Transitionless driving: the counterdiabatic Hamiltonian

A Hamiltonian H₀(t) that changes in a finite time in general causes transitions between its instantaneous eigenstates. This section constructs an operator H₁(t) such that, under H₀ + H₁, a system that starts in an eigenstate of H₀(0) stays in the corresponding eigenstate of H₀(t) for any duration of the change. The construction is due to Demirplak and Rice and to Berry.

1. Premises and conventions

The Hilbert space has finite dimension N. For 0 ≤ t ≤ T the operator H₀(t) is Hermitian, continuously differentiable in t, and has N distinct eigenvalues:

H₀(t)|n(t)⟩ = Eₙ(t)|n(t)⟩, ⟨m|n⟩ = δₘₙ, Σₙ |n⟩⟨n| = 1.

Since the eigenvalues are distinct, the eigenvalues and the projectors Pₙ = |n⟩⟨n| are continuously differentiable, and the phases of the eigenvectors can be chosen so that the eigenvectors are too. One such choice is made. The symbol ∂ₜ denotes the time derivative, |∂ₜn⟩ is the derivative of |n(t)⟩, and ⟨∂ₜn| is the corresponding bra. Sums run over all N states unless a restriction is written.

Differentiating ⟨n|n⟩ = 1 gives

⟨∂ₜn|n⟩ + ⟨n|∂ₜn⟩ = 0.

The first term is the complex conjugate of the second, so ⟨n|∂ₜn⟩ is purely imaginary and i⟨n|∂ₜn⟩ is real.

2. The states that are to become solutions

Define the real phase

αₙ(t) = −(1/ħ) ∫₀ᵗ Eₙ(t′) dt′ + γₙ(t), γₙ(t) = ∫₀ᵗ i⟨n|∂ₜ′n⟩ dt′,

and the states

|ψₙ(t)⟩ = exp[iαₙ(t)] |n(t)⟩.

The first part of αₙ is the dynamical phase. The second part, γₙ, is the geometric phase in the chosen phase convention. If the path of H₀ is closed and the eigenvector is chosen with |n(T)⟩ = |n(0)⟩, then γₙ(T) is the Berry phase of that path.

The task is to find a Hamiltonian H(t) for which every |ψₙ(t)⟩ satisfies

iħ ∂ₜ|ψₙ⟩ = H|ψₙ⟩.

3. Construction of the Hamiltonian

At each time the N states |ψₙ⟩ are orthonormal, because they differ from the |n⟩ by phase factors. They therefore form a basis, and Σₙ |ψₙ⟩⟨ψₙ| = 1. Multiplying the required equation from the right by ⟨ψₙ| and summing over n gives

H = iħ Σₙ |∂ₜψₙ⟩⟨ψₙ|.

This fixes H completely. Conversely, applying this operator to |ψₘ⟩ and using ⟨ψₙ|ψₘ⟩ = δₙₘ returns iħ|∂ₜψₘ⟩, so each |ψₘ⟩ is a solution.

The derivative of the state is

|∂ₜψₙ⟩ = exp(iαₙ) [ i(∂ₜαₙ)|n⟩ + |∂ₜn⟩ ].

The factor exp(iαₙ) cancels against the factor exp(−iαₙ) in ⟨ψₙ|, so that

H = Σₙ [ −ħ(∂ₜαₙ)|n⟩⟨n| + iħ|∂ₜn⟩⟨n| ].

From the definition of the phase,

−ħ ∂ₜαₙ = Eₙ − iħ⟨n|∂ₜn⟩.

The terms with Eₙ sum to H₀ by the spectral decomposition. The remainder is the counterdiabatic Hamiltonian:

H = H₀ + H₁,

H₁ = iħ Σₙ ( |∂ₜn⟩⟨n| − ⟨n|∂ₜn⟩ |n⟩⟨n| ).

4. Hermiticity and matrix elements

Differentiating the completeness relation gives

Σₙ |∂ₜn⟩⟨n| + Σₙ |n⟩⟨∂ₜn| = 0.

The second sum is the adjoint of the first. Hence Σₙ |∂ₜn⟩⟨n| is anti-Hermitian, and its product with iħ is Hermitian. In the second part of H₁ the coefficient −iħ⟨n|∂ₜn⟩ is real, so that part is Hermitian as well. Thus H₁ is a Hermitian operator and the evolution under H₀ + H₁ is unitary.

Taking matrix elements in the instantaneous eigenbasis, one finds

⟨n|H₁|n⟩ = iħ( ⟨n|∂ₜn⟩ − ⟨n|∂ₜn⟩ ) = 0,

⟨m|H₁|n⟩ = iħ⟨m|∂ₜn⟩ for m ≠ n.

The derivative of the eigenvector can be replaced by the derivative of H₀. Differentiating the eigenvalue equation gives

(∂ₜH₀)|n⟩ + H₀|∂ₜn⟩ = (∂ₜEₙ)|n⟩ + Eₙ|∂ₜn⟩.

Now multiply from the left by ⟨m| with m ≠ n. The term with ∂ₜEₙ vanishes by orthogonality, and ⟨m|H₀ = Eₘ⟨m|. Therefore

⟨m|∂ₜH₀|n⟩ = (Eₙ − Eₘ)⟨m|∂ₜn⟩.

The energies are distinct, so division is allowed:

⟨m|H₁|n⟩ = iħ ⟨m|∂ₜH₀|n⟩ / (Eₙ − Eₘ), m ≠ n.

If the same path of H₀ is traversed as a function of s = t/T, then ∂ₜH₀ = (1/T) ∂H₀/∂s. At a fixed point s of the path, H₁ is consequently proportional to 1/T.

5. Independence of the phase convention

Replace |n⟩ by |n′⟩ = exp[iχₙ(t)]|n⟩ with real, continuously differentiable χₙ. Then

|∂ₜn′⟩⟨n′| = |∂ₜn⟩⟨n| + i(∂ₜχₙ)|n⟩⟨n|,

⟨n′|∂ₜn′⟩ = ⟨n|∂ₜn⟩ + i∂ₜχₙ.

The added terms cancel in H₁, which is therefore unchanged. The geometric phase becomes γₙ(t) − χₙ(t) + χₙ(0). Combined with the factor exp[iχₙ(t)] of the new eigenvector, this multiplies |ψₙ(t)⟩ by the constant exp[iχₙ(0)]. The new state is the same solution with a different initial phase.

The independence becomes explicit in terms of projectors. Since

(∂ₜPₙ)Pₙ = |∂ₜn⟩⟨n| + |n⟩⟨∂ₜn|n⟩⟨n|

and ⟨∂ₜn|n⟩ = −⟨n|∂ₜn⟩, it follows that

H₁ = iħ Σₙ (∂ₜPₙ)Pₙ.

6. What the choice of phases selects

Suppose that the states are required to follow the eigenvectors with other phases, exp[iβₙ(t)]|n(t)⟩, where each βₙ is real and continuously differentiable. The calculation of Section 3, with βₙ in place of αₙ, gives the Hamiltonian H₀ + H₁ + D, where

D = Σₙ dₙ|n⟩⟨n|, dₙ = −ħ∂ₜβₙ − Eₙ + iħ⟨n|∂ₜn⟩.

Because H₁ has zero diagonal in the basis |n⟩, the trace of H₁D vanishes. The squared Hilbert–Schmidt norm of the added operator is then

Tr[(H₁ + D)²] = Tr(H₁²) + Σₙ dₙ².

It is smallest when all dₙ vanish, that is, when ∂ₜβₙ = −Eₙ/ħ + i⟨n|∂ₜn⟩. The dynamical and geometric phases are thus those that belong to the added operator of smallest norm.

7. Two levels

A traceless two-level Hamiltonian with gap Ω(t) > 0 has the form

H₀ = ½Ω b·σ, |b| = 1,

where b(t) is a real unit vector and σ = (σx, σy, σz) are the Pauli matrices. Its energies are ±½Ω and its projectors are P± = ½(1 ± b·σ). Inserting them into the projector formula gives

H₁ = (iħ/4)[ (∂ₜb·σ)(1 + b·σ) − (∂ₜb·σ)(1 − b·σ) ] = (iħ/2)(∂ₜb·σ)(b·σ).

The product rule (p·σ)(q·σ) = p·q + i(p×q)·σ applies. Since |b| = 1, ∂ₜb·b = 0, and

H₁ = ½ħ (b × ∂ₜb)·σ.

To display the geometric phase, write b = (sin θ cos φ, sin θ sin φ, cos θ) and choose the upper eigenvector

|+⟩ = ( cos(θ/2), exp(iφ) sin(θ/2) ).

Then i⟨+|∂ₜ+⟩ = −(∂ₜφ) sin²(θ/2). For one circuit at constant θ, with φ increasing from 0 to 2π, the eigenvector returns to itself and

γ₊ = −2π sin²(θ/2) = −π(1 − cos θ).

This is minus one half of the solid angle 2π(1 − cos θ) enclosed by the circuit of b around the positive z axis.

8. A singlet–triplet anticrossing

Consider a two-level model of a singlet–triplet anticrossing in a GaAs double quantum dot. The basis is |S⟩, |T₊⟩, in this order, and all other states are omitted. Let ε(t) be the singlet energy minus the triplet energy in the absence of coupling, and let the coupling matrix element be Δ/2, with Δ real, positive and constant. With the zero of energy at the mean of the two uncoupled energies,

H₀ = ½(εσz + Δσx), Ω = √(ε² + Δ²).

Here Δ is the smallest gap, reached at ε = 0. The direction of b is given by φ = 0, cos θ = ε/Ω and sin θ = Δ/Ω, with 0 < θ < π. Differentiating cos θ gives

−sin θ ∂ₜθ = Δ² ∂ₜε/Ω³, hence ∂ₜθ = −Δ ∂ₜε/Ω².

Since b × ∂ₜb points along y and has the component ∂ₜθ,

H₁ = ½ħ(∂ₜθ)σy = −[ħΔ ∂ₜε/(2Ω²)]σy.

The required correction is an imaginary singlet–triplet coupling, whereas the coupling in H₀ is real.

A convenient sweep runs from −ε₀ to +ε₀ with cos θ linear in time:

u(t) = cos θ = u₀(2t/T − 1), u₀ = ε₀/√(ε₀² + Δ²), ε(t) = Δu/√(1 − u²).

From ∂ₜu = 2u₀/T = −sin θ ∂ₜθ and sin θ = Δ/Ω,

∂ₜθ = −κΩ/ħ, κ = 2ħu₀/(ΔT), H₁ = −½κΩσy.

The ratio κ is constant during the sweep. This makes the evolution without H₁ solvable in closed form, which provides a comparison.

Take the real eigenvectors |+⟩ = (cos(θ/2), sin(θ/2)) and |−⟩ = (−sin(θ/2), cos(θ/2)). Their derivatives are |∂ₜ+⟩ = ½(∂ₜθ)|−⟩ and |∂ₜ−⟩ = −½(∂ₜθ)|+⟩. Put |ψ⟩ = c₊|+⟩ + c₋|−⟩ into iħ∂ₜ|ψ⟩ = H₀|ψ⟩ and project on |+⟩ and |−⟩:

iħ∂ₜc₊ = ½Ω(c₊ − iκc₋),

iħ∂ₜc₋ = ½Ω(iκc₊ − c₋).

With the dimensionless time τ defined by dτ = Ω dt/ħ, the column c = (c₊, c₋) obeys

i dc/dτ = ½Mc, M = σz + κσy.

The matrix M is constant, and M² = q² with q = √(1 + κ²). The exponential series therefore gives

exp(−iMτ/2) = cos(qτ/2) − i(M/q) sin(qτ/2).

The total value of τ follows from Ω dt/ħ = −dθ/κ. Since θ falls from arccos(−u₀) to arccos(u₀),

τ_f = 2 arcsin(u₀)/κ.

For a start in the lower state, c₊(0) = 0, the probability of ending in the upper state without H₁ is

P = [κ²/(1 + κ²)] sin²(½√(1 + κ²) τ_f).

When H₁ is added, its matrix elements ⟨+|H₁|−⟩ = ½iκΩ and ⟨−|H₁|+⟩ = −½iκΩ cancel the coupling terms in both amplitude equations. What remains is iħ∂ₜc₋ = −½Ωc₋ and c₊ = 0. The final state is exp(iτ_f/2)|−⟩. Its phase is purely dynamical, because the eigenvector is real and ⟨−|∂ₜ−⟩ = 0.

9. Numerical illustration

Let the assumed smallest gap be Δ = 0.20 µeV and the assumed end point of the sweep be ε₀ = 1.0 µeV. The sweep lasts T = 2 ns. The correction H₁ is switched on at t = 0 and off at t = T. These finite jumps of the Hamiltonian leave the state continuous, since the change of the state over a short interval is the time integral of a bounded quantity.

The formulas give u₀ = 0.981, κ = 3.23 and τ_f = 0.851.

Without H₁, a system that starts in the lower eigenstate ends in the upper one with probability P = 0.896. More than half of the population is lost from the lower state.

With H₁ this probability is zero. The final state is the lower eigenstate with the dynamical phase τ_f/2 = 0.426 rad. Its triplet weight is cos²(θ_f/2) = (1 + u₀)/2 = 0.990, where θ_f = arccos(u₀).

The cancellation of the coupling terms by H₁ in the amplitude equations of Section 8 is illustrated by the probability of ending in the upper state, plotted against the sweep duration T with Δ = 0.20 µeV and ε₀ = 1.0 µeV held fixed. Without H₁ the probability is large for short sweeps, and for longer ones it vanishes only at isolated durations, between which lie ever lower maxima. With H₁ it is zero for every T, including the marked duration of 2 ns.

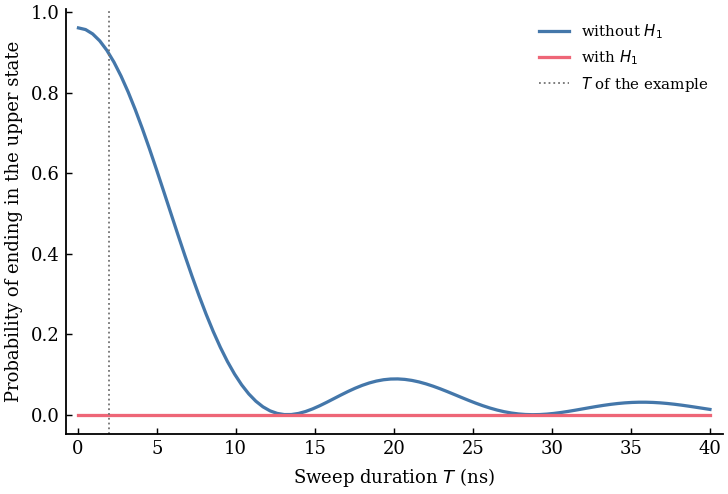

The magnitude of the added coupling is |⟨S|H₁|T₊⟩| = ½κΩ. At the anticrossing it equals ħu₀/T = 0.323 µeV, which exceeds the coupling Δ/2 = 0.100 µeV already present in H₀. At either end of the sweep it is 1.65 µeV. These values belong to the two-level model with the assumed Δ and ε₀. For this sweep, the coupling added by H₁ is larger than the original one at all times, since the ratio of the two is κΩ/Δ ≥ κ > 1.